# Finding a polarizable axis from one energy contour

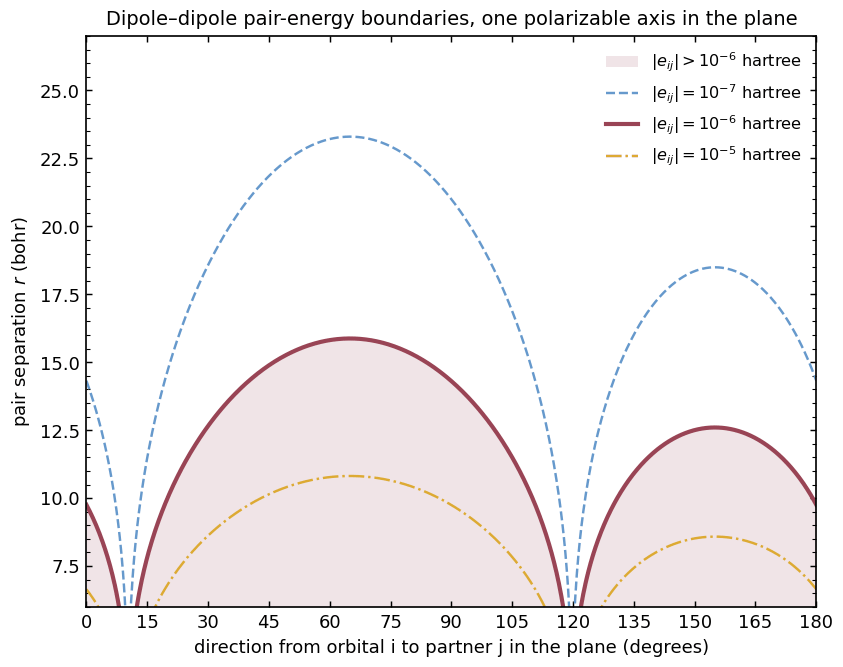

Two distant localized orbitals $i$ and $j$ attract each other through correlated electron fluctuations. In this model, each orbital can be excited to only one virtual orbital, at energy $\Delta$, and both transition dipoles have length $\mu$ along the same axis. That axis lies in the plane of the plot, at an unknown direction $\varphi_0$. The contours show second-order Møller–Plesset pair energies, with only the dipole–dipole coupling kept.

**Claim.** A single contour determines $\varphi_0$, even if $\mu$, $\Delta$ and the contour's energy are all unknown.

**Derivation.** Let $\varphi$ be the direction from $i$ to $j$, and $\theta=\varphi-\varphi_0$ its angle to the axis. In atomic units, two parallel transition dipoles at separation $r$ couple by

$$V=\frac{\mu^2}{r^3}\,(1-3\cos^2\theta).$$

Both orbitals are excited together, at a cost of $2\Delta$. Spin and the two orderings of the pair supply a factor 4, so

$$|e_{ij}|=\frac{4V^2}{2\Delta}=\frac{2\mu^4}{\Delta r^6}\,(1-3\cos^2\theta)^2 .$$

Setting $|e_{ij}|=w$ and solving for the separation gives the contour:

$$r(\varphi)=\left(\frac{2\mu^4}{\Delta w}\right)^{1/6}\left|1-3\cos^2(\varphi-\varphi_0)\right|^{1/3}.$$

All the unknown strengths sit in the prefactor, which stretches the curve vertically. The angular factor alone decides where the notches fall. It vanishes when $\cos^2\theta=1/3$, that is, at $\theta=\pm54.7^\circ$ and at every direction $180^\circ$ from these.

The notches therefore divide each half-turn into two unequal arches. The one centred on the axis is $2\times54.7^\circ\approx109.5^\circ$ wide; the one centred on the perpendicular has the remaining $70.5^\circ$. Since the widths differ, the two centres cannot be confused: **$\varphi_0$ is the midpoint between the notches that bound the wider arch.** ∎

**Reading the axis.** Use the blue dashed contour, whose notches are the narrowest at the bottom of the frame. Read the directions of its two notches and check that they are about $110^\circ$ apart. Their average is

$$\varphi_0\approx65^\circ .$$

The notches are better markers than the crest. Near $\theta=0$ the contour is so flat that moving $5^\circ$ to either side lowers it by only 0.4%. Near a notch, $r$ follows the cube root of the angular distance from the zero, which makes the walls steep.

**A test away from the notches.** Now take the dark red solid curve and look at the left edge of the frame, $\varphi=0$. If the axis is at $65^\circ$, the height there, relative to the curve's highest point, must be

$$\frac{r(0)}{r_{\max}}=\left(\frac{|1-3\cos^2 65^\circ|}{2}\right)^{1/3}\approx0.61 .$$

Read the two heights and divide. An axis at $67^\circ$ would require 0.65 instead, a difference of about half a bohr at the edge, which the vertical scale can resolve. The edge thus checks the angle to within a couple of degrees, using a part of the curve that played no role in finding it.

The smaller arch provides a separate check on the angular law. Along the axis $|1-3\cos^2\theta|=2$, while across it the value is 1. The pair energies at equal separation differ by a factor of 4, but the crest heights should differ only by

$$4^{1/6}=2^{1/3}\approx1.26 .$$

The solid curve's crests, at about 15.9 and 12.6 bohr, give $15.9/12.6\approx1.26$.

The notches mark directions in which the dipole coupling cancels, however strong the transition dipoles are. If more virtual orbitals were available, other dipole components or higher multipoles could contribute there, and the notches could fill in or shift. Reading the axis this way relies on a single polarizable direction dominating the pair energy.